# Does leakage since the last refresh protect a DRAM cell against an alpha particle?

**Question**

I am working on a one-transistor DRAM cell with a planar capacitor of 50 fF. A stored 1 is written as 5 V on the storage node. An alpha particle then strikes the cell, and some time later the cell is read.

I want the critical charge: how much charge may the strike take from the node before the read returns a 0? Some charge has also leaked away since the last refresh, and I don't know whether to add it to the margin or subtract it. For the rest of the model I have assumed these values:

| Quantity | Symbol | Assumed value |
|---|---|---|
| Bit-line capacitance | $C_b$ | 500 fF |
| Bit-line precharge | $V_p$ | 2.5 V |
| Sense offset | $V_{os}$ | 50 mV |
| Leakage current, constant | $I$ | 5 pA |
| Time from one refresh to the next | $T$ | 4 ms |
| Energy the particle deposits | $E$ | 4 MeV |
| Energy per electron-hole pair | $w$ | 3.6 eV |
| Fraction of the electrons collected by the node | $f$ | 0.5 |

Does the bit survive if the next read is the refresh at time $T$?

---

**Answer**

Subtract it. Leakage and the strike both lower the node, so they draw on the same margin:

$$Q_c = C_s(V_1-V_p)-(C_s+C_b)V_{os}-Q_{leak}.$$

With your values $Q_c$ is 77.5 fC at the refresh, the strike takes 89.0 fC, and the bit is lost. Adding the leakage instead gives the opposite verdict, so it pays to follow that version to the place where it breaks.

## Conventions and premises

- The storage node is n-type and sits in a p-type substrate at 0 V. Leakage runs from node to substrate, and the node collects electrons from the strike. Both processes lower the potential of a stored 1.
- $Q_{leak}$ and $Q$ are positive magnitudes: the charge lost by leakage between the last refresh and the read, and the charge lost through the strike. The strike comes before the read.
- $C_s$ and $C_b$ are constant, and the capacitor plate opposite the node is held at a fixed potential.
- During the read, the access transistor conducts until node and bit line have the same potential. Nothing else adds charge to the pair or removes it in that time.
- The sense amplifier compares the bit line with a reference line at $V_p$. It reports a 1 if the bit line is higher by at least $V_{os}$, and a 0 otherwise. It then writes the reported value back at full level.

The charge taken by the strike follows from your assumed values. The particle creates $E/w$ pairs, and the node collects the fraction $f$ of the electrons:

$$Q_\alpha = f\,\frac{eE}{w}.$$

This is 89.0 fC, where $e$ is the elementary charge.

## Wrong attempt: leakage counted as margin

**This derivation is wrong, and so is its answer.**

*Step 1.* Since the refresh, leakage has delivered a charge $Q_{leak}$ to the node. The strike has to remove this charge as well before it can eat into the stored signal. The node potential before the read is therefore

$$V_c = V_1+\frac{Q_{leak}-Q}{C_s}.$$

*Step 2.* Charge sharing with the bit line gives the signal

$$\Delta V=\frac{C_s}{C_s+C_b}(V_c-V_p)
=\frac{C_s(V_1-V_p)+Q_{leak}-Q}{C_s+C_b}.$$

*Step 3.* The read succeeds as long as $\Delta V\ge V_{os}$, so the critical charge is

$$Q_{wrong}=C_s(V_1-V_p)-(C_s+C_b)V_{os}+Q_{leak}.$$

*Step 4.* At the refresh, $Q_{leak}=IT$ is 20 fC, and $Q_{wrong}$ comes to 118 fC. The strike takes 89.0 fC, which is less. The attempt concludes that the bit survives.

## The symptom

Switch the alpha particle off by setting $Q=0$, and look at the node potential in step 1. At the end of the refresh interval it is

$$V_1+\frac{IT}{C_s},$$

or 5.40 V. The node was written to 5 V and has since been connected, through its leakage path, to a substrate at 0 V. A current from the node to a lower potential cannot raise the node.

The final formula shows the same fault in its dependence on time. With $Q_{leak}=It$ for a read at time $t$ after the refresh,

$$\frac{dQ_{wrong}}{dt}=+I.$$

The cell would become harder to upset the longer it went without a refresh. Refreshing it would reduce its margin.

## The faulty line

The fault is the sign of $Q_{leak}$ in step 1. The sentence before it says that leakage "delivered a charge $Q_{leak}$" to the node. What arrives on an n-type node through this leakage path is negative charge, so the charge delivered is $-Q_{leak}$.

Steps 2 and 3 are sound as operations. They carry the wrong sign through to the end.

A signed variable makes the point visible. Let $q$ be the charge that leakage adds to the node, with its sign. The margin then contains $+q$. A leakage path that raised the node would have $q>0$ and would indeed add margin to a stored 1. Here $q=-Q_{leak}$, and the term is a loss.

## The mended derivation

**Before the read.** The node starts at $V_1$ and loses $Q_{leak}$ and $Q$. Because the plate potential is fixed, the change in node charge is $C_s$ times the change in node potential:

$$C_s(V_c-V_1)=-(Q_{leak}+Q),
\qquad
V_c=V_1-\frac{Q_{leak}+Q}{C_s}.$$

**During the read.** Node and bit line end at a common potential $V_f$. The charge that leaves one arrives on the other, so the two changes add to zero:

$$C_s(V_f-V_c)+C_b(V_f-V_p)=0,
\qquad
V_f=\frac{C_sV_c+C_bV_p}{C_s+C_b}.$$

The signal is the rise of the bit line above the reference:

$$\Delta V=V_f-V_p=\frac{C_s}{C_s+C_b}(V_c-V_p).$$

The same factor follows from the current through the access transistor. Give the transistor a constant conductance $g$, and let $u$ be the node potential minus the bit-line potential. The current $gu$ discharges one capacitance and charges the other, so

$$\frac{du}{dt}=-g\left(\frac1{C_s}+\frac1{C_b}\right)u,
\qquad u(0)=V_c-V_p.$$

The solution is an exponential decay. Integrating the current gives the charge that reaches the bit line, and dividing by $C_b$ gives its rise:

$$\Delta V=\frac{g}{C_b}\int_0^\infty u\,dt
=\frac{V_c-V_p}{C_b\left(1/C_s+1/C_b\right)}
=\frac{C_s}{C_s+C_b}(V_c-V_p).$$

The conductance cancels.

**The decision.** Insert $V_c$ into the signal:

$$\Delta V=\frac{C_s(V_1-V_p)-Q_{leak}-Q}{C_s+C_b}.$$

The amplifier reports a 1 if $\Delta V\ge V_{os}$. Multiplying by the positive sum $C_s+C_b$ and solving for $Q$ gives $Q\le Q_c$, with

$$\boxed{Q_c=C_s(V_1-V_p)-(C_s+C_b)V_{os}-Q_{leak}}$$

The read fails once the strike has taken more than $Q_c$. If $Q_c$ is negative, the read fails without any strike.

**The same result as a node potential.** Setting $\Delta V=V_{os}$ gives the lowest node potential that still reads as a 1:

$$V_{min}=V_p+\left(1+\frac{C_b}{C_s}\right)V_{os}.$$

The critical charge is then $C_s(V_1-V_{min})-Q_{leak}$. In words, it is the charge between the written level and the lowest readable level, less what leakage has already used.

## Your cell, with numbers

Write $Q_0$ for the critical charge immediately after a refresh, when $Q_{leak}=0$:

- The term $C_s(V_1-V_p)$ is 125 fC.
- The offset costs $(C_s+C_b)V_{os}$, which is 27.5 fC.
- The difference is $Q_0$, 97.5 fC.
- Leakage up to the refresh costs another 20 fC, which leaves $Q_c$ at 77.5 fC.

The strike takes 89.0 fC, more than $Q_c$. The refresh reads a 0 and writes that 0 back, so the stored 1 is gone.

The potentials agree. After leakage and strike the node is at 2.82 V, while $V_{min}$ is 3.05 V. On the bit line the signal is 29.1 mV, below the required 50 mV. The wrong attempt predicts 102 mV for the same read.

## How large the error is

Subtracting the two formulas gives

$$Q_{wrong}-Q_c=2Q_{leak}.$$

The factor 2 appears because a loss has been entered as a gain: one $Q_{leak}$ restores the neglected loss, and the second is the invented margin. In your cell the difference is 40 fC, or 51.6 percent of the correct critical charge.

The error grows with the delay between refresh and read:

| Read after refresh | Leaked charge | Correct $Q_c$ | Wrong value |
|---|---|---|---|
| 0 ms | 0 fC | 97.5 fC | 97.5 fC |
| 2 ms | 10 fC | 87.5 fC | 108 fC |
| 4 ms | 20 fC | 77.5 fC | 118 fC |
| 19.5 ms | 97.5 fC | 0 fC | 195 fC |

The last row is the retention limit $t_{ret}=Q_0/I$, reached if the refresh is left out. Leakage alone has then used up the whole margin, and any further loss makes the read fail. The wrong formula assigns this cell twice the margin of a freshly refreshed one.

**Effect on the energy threshold.** With the same $w$ and $f$, the deposited energy that takes exactly the critical charge is

$$E_c=\frac{wQ_c}{fe}.$$

It is 3.48 MeV at the refresh. Using $Q_{wrong}$ instead gives 5.28 MeV. Your particle deposits 4 MeV, between the two, which is why the sign decides the fate of the bit.

**Effect on the capacitor.** Suppose you want the cell to survive this strike, with $Q_\alpha$ and $Q_{leak}$ unchanged. Setting $Q_c=Q_\alpha$ and solving for the storage capacitance gives

$$C_{s,min}=\frac{C_bV_{os}+Q_{leak}+Q_\alpha}{V_1-V_p-V_{os}}.$$

This is 54.7 fF, more than the 50 fF you have. With the sign of $Q_{leak}$ reversed, the formula asks for 38.4 fF and approves a capacitor that is too small.

**Effect on the refresh interval.** A read at time $t$ after the last refresh fails if $Q_\alpha>Q_0-It$, hence if

$$t>t^*=\frac{Q_0-Q_\alpha}{I}.$$

For your cell $t^*$ is 1.70 ms. A read before $t^*$ still finds a 1 and restores the full level, which cancels both losses. A read after $t^*$ finds a 0. Shortening the refresh interval to less than $t^*$ would therefore save the bit from this one strike. The wrong formula has a margin that grows with $t$ and recommends the reverse.

How late may the read come before the strike costs you the bit? The plot shows the correct and the wrong critical charge against the time $t$ from refresh to read, with $C_s$ fixed at 50 fF, $I$ at 5 pA and the other values as in your table. The correct line drops below the charge $Q_\alpha$ taken by the strike at $t^*$, well before the refresh at $T$, while the wrong line starts above $Q_\alpha$ and moves further away from it.

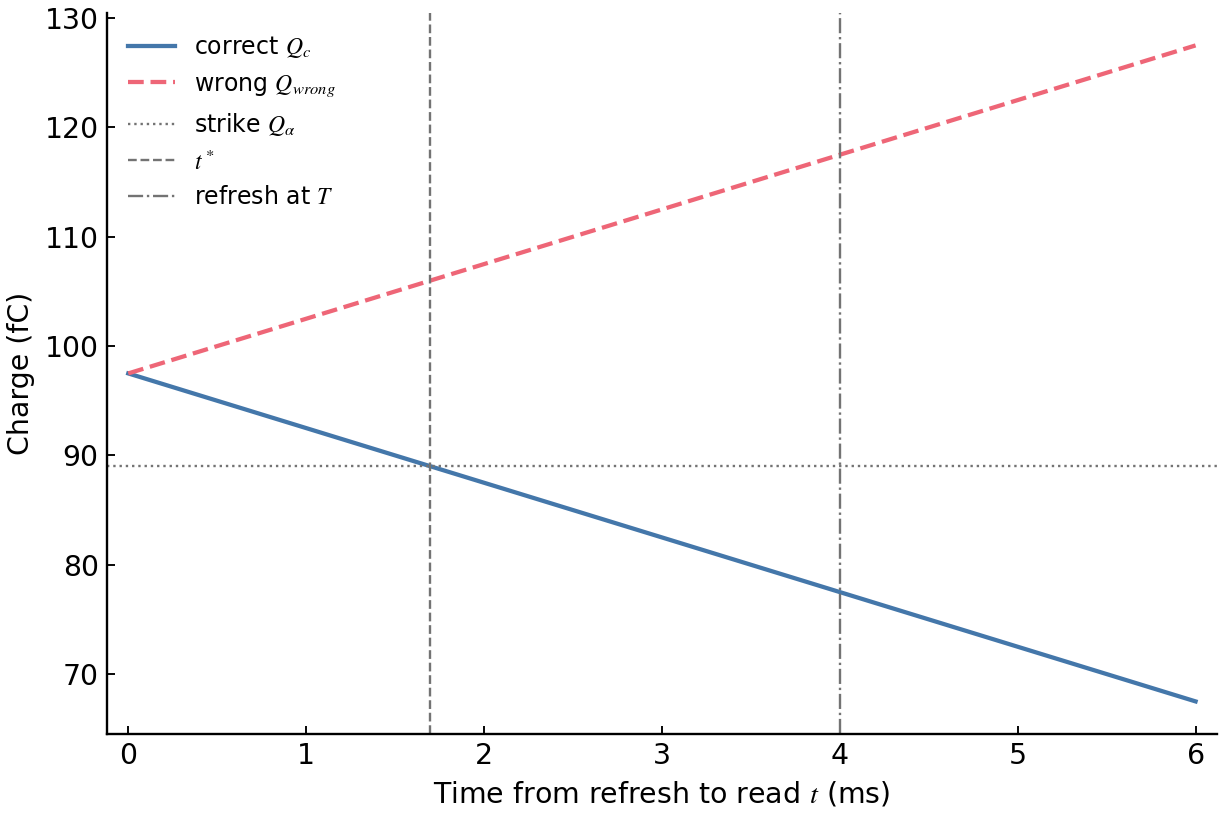

The time that counts runs up to the *read*, even if the particle arrives earlier. With a constant leakage current, the order of the two losses does not matter: their sum fixes $V_c$.

Leaving leakage out altogether would not rescue the estimate either. That gives $Q_0$, 97.5 fC, which still exceeds the charge taken by the strike and still predicts survival. The correct verdict requires the leakage term, with its minus sign.